# Segment factorisation of one-body coupling coefficients

A spin-free one-electron operator has the form $\hat O=\sum_{ij}O_{ij}E_{ij}$, where $E_{ij}$ moves an electron from orbital $j$ to orbital $i$ without changing its spin. Its matrix in a many-electron basis is a sum of integrals $O_{ij}$, which carry the material and the geometry, times **coupling coefficients** $\langle d'|E_{ij}|d\rangle$, which carry spin and antisymmetry. The graphical unitary group approach (GUGA) writes each coupling coefficient as a product with one factor for each orbital from $i$ to $j$. The matrix of $\hat O$ can then be assembled without expanding the basis states in determinants.

## 1. Conventions

Take $n$ orthonormal spatial orbitals in a fixed order and call them levels $1,\dots,n$. The fermion operator $a^\dagger_{k\sigma}$ creates an electron in orbital $k$ with spin projection $\sigma/2$. Here $\sigma=\pm1$, abbreviated to $\pm$ in subscripts, and spin is measured in units of $\hbar$. The operators

$$E_{ij}=\sum_\sigma a^\dagger_{i\sigma}a_{j\sigma}$$

are the generators of the unitary group $U(n)$. The anticommutation rules give

$$E_{ij}^\dagger=E_{ji},\qquad [E_{ij},E_{kl}]=\delta_{jk}E_{il}-\delta_{il}E_{kj}.\tag{1}$$

Each $E_{ij}$ commutes with the electron number and the total spin of any set of orbitals that contains both $i$ and $j$, or neither.

The basis states, called configuration state functions (CSFs), are built by adding one orbital at a time. The first $k$ orbitals hold a definite number of electrons $N_k$ with a definite spin $S_k$. Put $b_k=2S_k$ and call the pair $(N_k,b_k)$ the **node** at level $k$. Starting from the node $(0,0)$, each orbital adds one of four **steps**:

| Step $d_k$ | Electrons in orbital $k$ | $b_k-b_{k-1}$ |
|---|---|---|
| 0 | 0 | 0 |
| 1 | 1 | $+1$ |
| 2 | 1 | $-1$ |
| 3 | 2 | 0 |

A string $d=d_1d_2\dots d_n$ with all $b_k\ge0$ is a **walk**. Adding a spin $1/2$ produces each allowed total spin once. The walks, together with $m$, twice the total spin projection, therefore label a complete orthonormal basis. Since $E_{ij}$ is a number-conserving spin scalar, bra and ket must share $N=N_n$, $S=S_n$ and $m$, and the coefficient is independent of $m$.

Primes mark the bra, and the spin mismatch at level $k$ is

$$\Delta_k=b_k-b'_k.$$

The **phase rule** is that all matrix elements of the adjacent generators $E_{k,k+1}$ are real and non-negative.

## 2. The result

The generator $E_{ii}$ is diagonal, with the occupation of orbital $i$ as its eigenvalue. The matrix of $E_{ji}$ is the adjoint of that of $E_{ij}$. It is therefore enough to treat $i<j$.

**Selection rule.** The coefficient $\langle d'|E_{ij}|d\rangle$ vanishes unless

- the nodes of the two walks coincide for $k<i$ and for $k\ge j$;
- $N'_k=N_k+1$ and $\Delta_k=\pm1$ for $i\le k<j$.

The walks thus separate in step $i$ and rejoin in step $j$, forming a **loop**. The bra step and ket step at one level make up a **segment**, written $(d',d)$. The segment at level $i$ is the tail and the one at level $j$ is the head.

**Factorisation.** When the selection rule is met,

$$\langle d'|E_{ij}|d\rangle=t(d'_i,d_i;b_i)\left[\prod_{k=i+1}^{j-1}w(d'_k,d_k;\Delta_k,b_k)\right]h(d'_j,d_j;b_j).\tag{2}$$

In each factor, $b$ and $\Delta$ are taken at the upper node of the segment, and $b$ belongs to the ket. Define

$$A(b,x,y)=\sqrt{\frac{b+x}{b+y}},\qquad C(b,x)=\frac{\sqrt{(b+x-1)(b+x+1)}}{b+x}.$$

The values at the ends of the loop are:

| Tail $(d',d)$ | $t$ | Head $(d',d)$ | $h$ |
|---|---|---|---|
| (1,0) | $1$ | (0,1) | $1$ |
| (2,0) | $1$ | (0,2) | $1$ |
| (3,1) | $A(b,1,0)$ | (1,3) | $A(b,0,1)$ |
| (3,2) | $A(b,1,2)$ | (2,3) | $A(b,2,1)$ |

The values inside the loop are:

| $(d',d)$ | $w$ for $\Delta=-1$ | $w$ for $\Delta=+1$ |
|---|---|---|
| (0,0) | $1$ | $1$ |
| (1,1) | $-1$ | $C(b,0)$ |
| (1,2) | $-1/(b+2)$ | excluded |
| (2,1) | excluded | $1/b$ |
| (2,2) | $C(b,2)$ | $-1$ |
| (3,3) | $-1$ | $-1$ |

The two excluded entries would require a mismatch of $\pm3$ at the level below.

## 3. First derivation: explicit spin coupling

This route constructs the states and follows the added electron upward, one level at a time.

### The states

Let $|p;m\rangle$ be a state of the first $k-1$ orbitals with $b_{k-1}=p$, called the parent. The Clebsch–Gordan coefficients for adding one electron, with $m$ the label after coupling, are

$$\begin{aligned}c_\sigma(p\to p+1;m)&=\sqrt{\frac{p+1+\sigma m}{2p+2}},\\ c_\sigma(p\to p-1;m)&=-\sigma(-1)^p\sqrt{\frac{p+1-\sigma m}{2p+2}}.\end{aligned}\tag{3}$$

The second line contains a factor $(-1)^p$ in addition to the Condon–Shortley phase. The coefficients are orthonormal under summation over $\sigma$. With new creation operators placed on the left, the four steps produce

$$\begin{aligned}d_k=0:&\quad |p;m\rangle,\\ d_k=1,2:&\quad \sum_\sigma c_\sigma(p\to b_k;m)\,a^\dagger_{k\sigma}|p;m-\sigma\rangle,\\ d_k=3:&\quad (-1)^p\,a^\dagger_{k+}a^\dagger_{k-}|p;m\rangle.\end{aligned}\tag{4}$$

We are free to work at the highest projection, $m=b_k$. There step 1 has $c_+=1$ and $c_-=0$, while step 2 has

$$c_+=-\frac{(-1)^p}{\sqrt{p+1}},\qquad c_-=(-1)^p\sqrt{\frac{p}{p+1}}.\tag{5}$$

### One amplitude per level

Cut both walks at a level $k$ with $i\le k<j$. The two operators $a^\dagger_{i\tau}$, $\tau=\pm1$, form a tensor of spin $1/2$. By the Wigner–Eckart theorem, their matrix elements between the cut states are a Clebsch–Gordan coefficient times a number $T_k$ independent of $m$ and $\tau$:

$$\langle d';m+\tau|a^\dagger_{i\tau}|d;m\rangle_k=c_\tau(b_k\to b'_k;m+\tau)\,T_k.\tag{6}$$

The element vanishes unless the bra has one more electron and $\Delta_k=\pm1$. We will find that each $T_k$ is a multiple of $T_{k-1}$, so these conditions must hold at every level from $i$ to $j-1$.

Write $b=b_k$ and choose $m=b$ and $\tau=-\Delta_k$. The coefficient in (6) is then

$$L=1\quad(\Delta_k=-1),\qquad L=(-1)^b\sqrt{\frac{b}{b+1}}\quad(\Delta_k=+1).\tag{7}$$

### The tail

At $k=i$ the operator acts on the orbital just added. The matrix element contains the overlap of the two parents, so the walks must coincide below level $i$. Define $t=T_i$.

**Segments (1,0) and (2,0).** By (4), the state $a^\dagger_{i\tau}|p;m\rangle$ has overlap $c_\tau(p\to b';m+\tau)$ with the bra. Comparison with (6) gives $t=1$.

**Segment (3,1).** Here $b=p+1$ and the ket is $a^\dagger_{i+}|p;p\rangle$. Applying $a^\dagger_{i-}$ gives $-a^\dagger_{i+}a^\dagger_{i-}|p;p\rangle$, which is $(-1)^b$ times the bra. Division by $L$ gives $t=\sqrt{(b+1)/b}=A(b,1,0)$.

**Segment (3,2).** Here $b=p-1$. The operator $a^\dagger_{i+}$ annihilates the $\sigma=+1$ term of the ket. By (5), the other term becomes $\sqrt{p/(p+1)}$ times the bra. Since $L=1$, we get $t=A(b,1,2)$.

### The inside of the loop

For $i<k<j$, the operator $a^\dagger_{i\tau}$ leaves the occupation of orbital $k$ unchanged, so bra and ket must agree in it. Let $p$ and $p'$ be the parent labels, and define $w$ by $T_k=wT_{k-1}$.

An empty orbital changes nothing, so $w=1$. For a doubly occupied orbital, $a^\dagger_{i\tau}$ commutes with the pair of creation operators. The phases in (4) leave $w=(-1)^{p+p'}=-1$, because $p$ and $p'$ differ by one.

For a singly occupied orbital, moving $a^\dagger_{i\tau}$ past $a^\dagger_{k\sigma}$ gives a minus sign. Insert (4) for bra and ket, and apply (6) to the parents:

$$Lw=-\sum_\sigma c_\sigma(p'\to b';b+\tau)\,c_\sigma(p\to b;b)\,c_\tau(p\to p';b+\tau-\sigma).\tag{8}$$

If either step is 1, the $\sigma=-1$ term vanishes. For the segment (2,2) both terms contribute, and the $\sigma=+1$ term is written first below. Substituting (3) gives six cases:

| $(d',d)$ | $\Delta$ | $p,\ p'$ | Right side of (8) | $w$ |
|---|---|---|---|---|
| (1,1) | $-1$ | $b-1,\ b$ | $-1$ | $-1$ |
| (1,1) | $+1$ | $b-1,\ b-2$ | $(-1)^b\sqrt{\frac{b-1}{b}}$ | $C(b,0)$ |
| (2,1) | $+1$ | $b-1,\ b$ | $\frac{(-1)^b}{\sqrt{b(b+1)}}$ | $\frac1b$ |
| (1,2) | $-1$ | $b+1,\ b$ | $-\frac{1}{b+2}$ | $-\frac1{b+2}$ |
| (2,2) | $-1$ | $b+1,\ b+2$ | $\sqrt{\frac{b+1}{b+3}}\left(\frac1{b+2}+1\right)$ | $C(b,2)$ |
| (2,2) | $+1$ | $b+1,\ b$ | $-(-1)^b\sqrt{\frac b{b+1}}\left(\frac1{b+2}+\frac{b+1}{b+2}\right)$ | $-1$ |

### The head

The generator conserves the electron number and spin of the first $j$ orbitals, so the nodes at level $j$ coincide. Write its element between the walks cut at level $j$ as $hT_{j-1}$.

**Segments (0,1) and (0,2).** The operator $a_{j\sigma}$ selects the term of (4) with coefficient $c_\sigma(p\to b;m)$. By (6), $a^\dagger_{i\sigma}$ supplies the same coefficient again. Hence $h=\sum_\sigma c_\sigma^2=1$.

**Segments (1,3) and (2,3).** Acting on the doubly occupied ket at $m=b$, the generator gives

$$(-1)^b\left(a^\dagger_{j+}a^\dagger_{i-}-a^\dagger_{j-}a^\dagger_{i+}\right)|b;b\rangle.$$

A bra with step 1 overlaps with the first term, so

$$h=(-1)^b\,c_-(b\to b-1;b-1)=A(b,0,1).$$

A bra with step 2 has the parent label $b+1$ and overlaps with both terms. Equations (3), (5) and (6) give

$$h=\frac{1}{\sqrt{(b+1)(b+2)}}+\sqrt{\frac{b+1}{b+2}}=A(b,2,1).$$

### Above the loop

For $k>j$, the generator commutes with $a^\dagger_{k\sigma}$. Its element between the parents requires $p'=p$ and is independent of $m$. Orthonormality of the steps (4) then gives a factor 1 if $d'_k=d_k$, and 0 otherwise.

Multiplying the factors from level $i$ upward proves the selection rule and (2). For $j=i+1$ the product is $th\ge0$, so the states (4) obey the phase rule.

## 4. Second derivation: commutators

This route uses no Clebsch–Gordan coefficient. It finds the adjacent generators from (1) and then lengthens the loop by induction. The phase rule is taken as a premise.

### Which nodes can change

Let $\mathbf S_k$ be the spin operator of the first $k$ orbitals. For $k<i$ and $k\ge j$, the generator $E_{ij}$ commutes with $\mathbf S_k^2$ and with the electron number of those orbitals. It therefore preserves these nodes. For $i\le k<j$ it raises $N_k$ by one. In particular, $E_{k,k+1}$ changes the node at level $k$ and no other.

### Adjacent generators

Put $X=E_{k,k+1}$. Equation (1) gives

$$[X,X^\dagger]=E_{kk}-E_{k+1,k+1}.\tag{9}$$

Fix all nodes except the one at level $k$, write $p=b_{k-1}$, and label the states by their two steps, $|d_kd_{k+1}\rangle$.

The operator $X$ annihilates any state with orbital $k$ full or orbital $k+1$ empty. It also annihilates $|11\rangle$ and $|22\rangle$, because no other pair of steps changes $b$ by $\pm2$.

**One or three electrons in the pair.** The fixed nodes allow the transitions $01\to10$, $02\to20$, $13\to31$ and $23\to32$. In each case $X^\dagger$ annihilates the initial state, and the right side of (9) has the value $-1$ in that state. The squared matrix element is therefore 1, and the phase rule makes the element $+1$.

**Two electrons with $b_{k+1}=p$.** Write

$$X|03\rangle=\lambda|12\rangle+\mu|21\rangle,\qquad X|12\rangle=\lambda'|30\rangle,\qquad X|21\rangle=\mu'|30\rangle.$$

The expectation values of (9) in $|03\rangle$, $|12\rangle$ and $|21\rangle$ give

$$\lambda^2+\mu^2=2,\qquad\lambda'=\lambda,\qquad\mu'=\mu.$$

One more equation comes from spin. In $|03\rangle$ the two orbitals form a singlet, and $X$ preserves their joint spin. The state $X|03\rangle$ is thus unchanged by a rotation of the spins of these two orbitals. That rotation turns the spin $\mathbf s_k$ of orbital $k$ and leaves $\mathbf S_{k-1}$ fixed, so the expectation value of $\mathbf S_{k-1}\cdot\mathbf s_k$ is zero.

For a singly occupied orbital,

$$2\,\mathbf S_{k-1}\cdot\mathbf s_k=\mathbf S_k^2-\mathbf S_{k-1}^2-\tfrac34,$$

and $\mathbf S_k^2$ has the eigenvalue $b_k(b_k+2)/4$. The right side equals $p/2$ in $|12\rangle$ and $-(p+2)/2$ in $|21\rangle$. The zero expectation value therefore means $p\lambda^2=(p+2)\mu^2$, and

$$\lambda=\sqrt{\frac{p+2}{p+1}},\qquad\mu=\sqrt{\frac{p}{p+1}}.\tag{10}$$

At $p=0$ the state $|21\rangle$ does not exist, and (10) gives $\mu=0$.

Each of the eight elements is a tail value times a head value from Section 2:

| Ket $\to$ bra | Element | $t\times h$ |
|---|---|---|
| $01\to10$ | $1$ | $1\times1$ |
| $02\to20$ | $1$ | $1\times1$ |
| $13\to31$ | $1$ | $A(p+1,1,0)\times A(p+1,0,1)$ |
| $23\to32$ | $1$ | $A(p-1,1,2)\times A(p-1,2,1)$ |
| $03\to12$ | $\lambda$ | $1\times A(p,2,1)$ |
| $03\to21$ | $\mu$ | $1\times A(p,0,1)$ |
| $12\to30$ | $\lambda$ | $A(p+1,1,0)\times1$ |
| $21\to30$ | $\mu$ | $A(p-1,1,2)\times1$ |

All eight have $\Delta_k=\pm1$. This proves the result for $j=i+1$.

### Lengthening the loop

Suppose the result holds for $E_{ij}$. Equation (1) gives

$$E_{i,j+1}=E_{ij}E_{j,j+1}-E_{j,j+1}E_{ij}.\tag{11}$$

Insert a complete set of walks between the factors. The operator $E_{ij}$ changes the nodes $i$ to $j-1$, while $E_{j,j+1}$ changes node $j$. These sets do not overlap, so each product has at most one intermediate walk.

- In the first product, the intermediate walk follows the ket up to node $j-1$ and the bra from node $j$ on. Call its connecting step $e$.
- In the second product, it follows the bra up to node $j-1$ and the ket from node $j$ on. Call its connecting step $f$.

A product is absent if no step joins the two nodes.

In both products, $E_{ij}$ supplies the same factors and the same selection rule for levels $i$ to $j-1$. In both, $E_{j,j+1}$ takes node $j$ from its ket value to its bra value. This enforces $\Delta_j=\pm1$ and supplies the same head value at level $j+1$. Taking out the common factors leaves, at level $j$,

$$w=h(d',e;b')\,t(e,d;b)-h(f,d;b)\,t(d',f;b),\qquad b'=b-\Delta.\tag{12}$$

The steps $e$ and $f$ are fixed by $d'$, $d$ and $\Delta$. Thus $w$ is a function of $d'$, $d$, $\Delta$ and $b$, and the product form (2) extends to $E_{i,j+1}$.

### Evaluating the inside values

Since $N'-N=1$ at both ends of the segment, the steps $d'$ and $d$ hold the same number of electrons. The step $e$ holds one more and $f$ one fewer.

For (0,0), $f$ does not exist and $e$ is 1 or 2, so $w=1$.

For (3,3), $e$ does not exist. With $\Delta=+1$ we have $f=1$ and $w=-A(b,0,1)A(b,1,0)=-1$. With $\Delta=-1$ we have $f=2$ and $w=-A(b,2,1)A(b,1,2)=-1$.

For single occupation, $e=3$ exists when $b'_j=b_{j-1}$. The step $f=0$ exists when $b'_{j-1}=b_j$, and it contributes $-1$. Equation (12) becomes:

| $(d',d)$ | $\Delta$ | Term through $e$ | Term through $f$ | $w$ |
|---|---|---|---|---|
| (1,1) | $-1$ | absent | $-1$ | $-1$ |
| (1,1) | $+1$ | $A(b-1,0,1)A(b,1,0)$ | absent | $C(b,0)$ |
| (2,1) | $+1$ | $A(b-1,2,1)A(b,1,0)=\frac{b+1}{b}$ | $-1$ | $\frac1b$ |
| (1,2) | $-1$ | $A(b+1,0,1)A(b,1,2)=\frac{b+1}{b+2}$ | $-1$ | $-\frac1{b+2}$ |
| (2,2) | $-1$ | $A(b+1,2,1)A(b,1,2)$ | absent | $C(b,2)$ |
| (2,2) | $+1$ | absent | $-1$ | $-1$ |

These are the values of Section 2, which completes the induction. Each $C$ is a product of two end values, and each fraction $1/b$ or $-1/(b+2)$ is the difference between the two orders in (11).

## 5. Example: three donors in a row

Take a model of three hydrogen-like donors in a row in a semiconductor, with three electrons and one orthonormal orbital per site. Number the sites along the row. The orbital shapes do not enter (2), so the coupling coefficients are also those of linear $\mathrm H_3$ with one orbital per atom.

The doublets, $S=1/2$, are the eight walks

$$310,\quad301,\quad130,\quad121,\quad112,\quad103,\quad031,\quad013.$$

The generator $E_{13}$ moves an electron from one end of the row to the other. It annihilates 310 and 301, where orbital 1 is full, and 130, where orbital 3 is empty. The other five kets give six elements:

| Bra | Ket | Ket $b_1,b_2,b_3$ | $t\times w\times h$ | Value |
|---|---|---|---|---|
| 310 | 121 | 1, 0, 1 | $\sqrt2\times(-\tfrac12)\times1$ | −0.707 |
| 310 | 112 | 1, 2, 1 | $\sqrt2\times\tfrac{\sqrt3}{2}\times1$ | 1.22 |
| 301 | 103 | 1, 1, 1 | $\sqrt2\times1\times\sqrt{1/2}$ | 1 |
| 130 | 031 | 0, 0, 1 | $1\times(-1)\times1$ | −1 |
| 121 | 013 | 0, 1, 1 | $1\times1\times\sqrt{1/2}$ | 0.707 |
| 112 | 013 | 0, 1, 1 | $1\times(-1)\times\sqrt{3/2}$ | −1.22 |

To read the first row, pair the steps of bra and ket level by level. The tail is (3,1) at $b=1$, the inside segment is (1,2) at $b=0$ with $\Delta=-1$, and the head is (0,1).

**Check with explicit states.** Equation (4) at $m=1$ gives

$$|310\rangle=a^\dagger_{2+}a^\dagger_{1+}a^\dagger_{1-}|\mathrm{vac}\rangle,\qquad|121\rangle=\tfrac1{\sqrt2}\,a^\dagger_{3+}\left(a^\dagger_{2+}a^\dagger_{1-}-a^\dagger_{2-}a^\dagger_{1+}\right)|\mathrm{vac}\rangle.$$

The generator replaces $a^\dagger_{3+}$ by $a^\dagger_{1+}$. The second term then vanishes, and one exchange of operators turns the first into $-|310\rangle/\sqrt2$.

**Check with the commutator.** By (10), the path $121\to130\to310$ gives $E_{12}E_{23}$ the element $1/\sqrt2$. The path $121\to301\to310$ gives $E_{23}E_{12}$ the element $\sqrt2$. Their difference is again $-1/\sqrt2$.

**Spin blocking.** The first two rows of the table imply

$$E_{13}\,\frac{\sqrt3\,|121\rangle+|112\rangle}{2}=0,\qquad E_{13}\,\frac{-|121\rangle+\sqrt3\,|112\rangle}{2}=\sqrt2\,|310\rangle.$$

The generator conserves the joint spin of the outer sites, which is zero in 310. The first combination is therefore the one with the outer electrons in a triplet, and the second has them in a singlet.

**Energies.** Give the model the Hamiltonian

$$H=-\gamma_1(E_{12}+E_{21}+E_{23}+E_{32})-\gamma_2(E_{13}+E_{31})+UD,$$

where $D$ counts doubly occupied sites. The assumed parameters are a neighbour hopping $\gamma_1$ of 2 meV, an end-to-end hopping $\gamma_2$ of 0.5 meV and an on-site repulsion $U$ of 20 meV.

The $8\times8$ matrix built from (2) has its two lowest eigenvalues at −1.16 meV and −0.442 meV. Diagonalising $H$ among the nine determinants with $m=1$ gives the same two energies. The model's doublet splitting is 0.713 meV, against 0.763 meV for $\gamma_2=0$, so the end-to-end term narrows it at these parameters.

The splitting with the end-to-end term is compared in the figure with the splitting from neighbour hopping alone, as $\gamma_2$ varies at fixed $\gamma_1$ of 2 meV and $U$ of 20 meV. The term in $E_{13}+E_{31}$ narrows the splitting until it vanishes at $\gamma_2=\gamma_1$, where the three sites become equivalent. The two lowest doublets cross there, and the splitting opens again at larger $\gamma_2$.

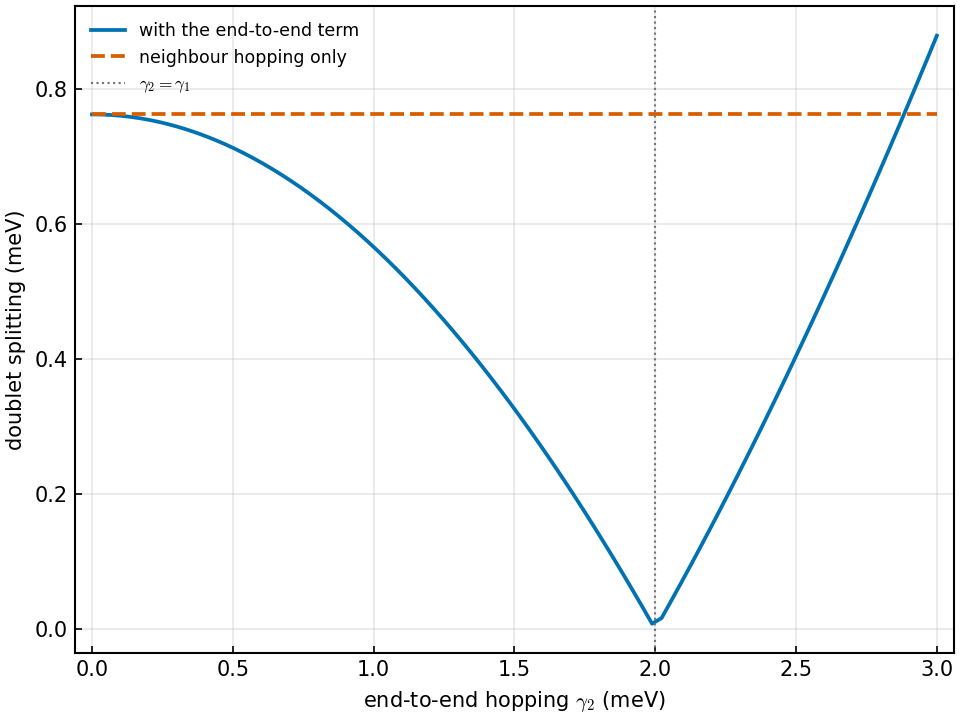

## 6. What each route assumes

**Shared premises.** The orbitals are orthonormal, identical for both spin directions and kept in a fixed order. The CSFs are coupled one orbital at a time in that order, and the operator is the spin-summed $E_{ij}$. No Hamiltonian or geometry enters either proof. Under these premises and with the phase rule, (2) holds for any $n$, $N$ and $S$.

**The spin-coupling route** assumes the explicit states (4), the coefficients (3), the anticommutation rules and the Wigner–Eckart theorem for a tensor of spin $1/2$. The product form arises because one amplitude $T_k$ carries all the information from the lower levels. The condition $\Delta=\pm1$ is the triangle rule for adding spin $1/2$. The commutators (1) are not used, and the phase rule comes out as a result.

**The commutator route** assumes the algebra (1), the labelling of each state by its nodes, and the rotational invariance of a singlet. It also assumes that phases obeying the phase rule exist. This is the Gelfand–Tsetlin theorem for a basis adapted to the chain $U(1)\subset U(2)\subset\dots\subset U(n)$, whose representations the nodes label. The product form arises because each term of (11) has at most one intermediate walk. The condition $\Delta=\pm1$ is inherited from the adjacent generators.

**The two routes describe the same basis.** By the table of adjacent elements in Section 4, a walk is annihilated by all adjacent generators when it contains none of the neighbouring pairs 01, 02, 03, 12, 13, 21 and 23. Since $b_k\ge0$, there is one such walk for given $N$ and $S$, namely $3\dots3\,1\dots1\,0\dots0$. Every other walk has a nonzero adjacent element leading to a walk with larger $\sum_kN_k$, so a finite chain of such elements links it to that one.

The phase rule therefore fixes all phases for given $N$, $S$ and $m$ up to a common factor, which cancels in every coupling coefficient. A basis that differs from this one by signs $s(d)=\pm1$ has the coefficients (2) multiplied by $s(d')s(d)$, with the same selection rule and the same magnitudes.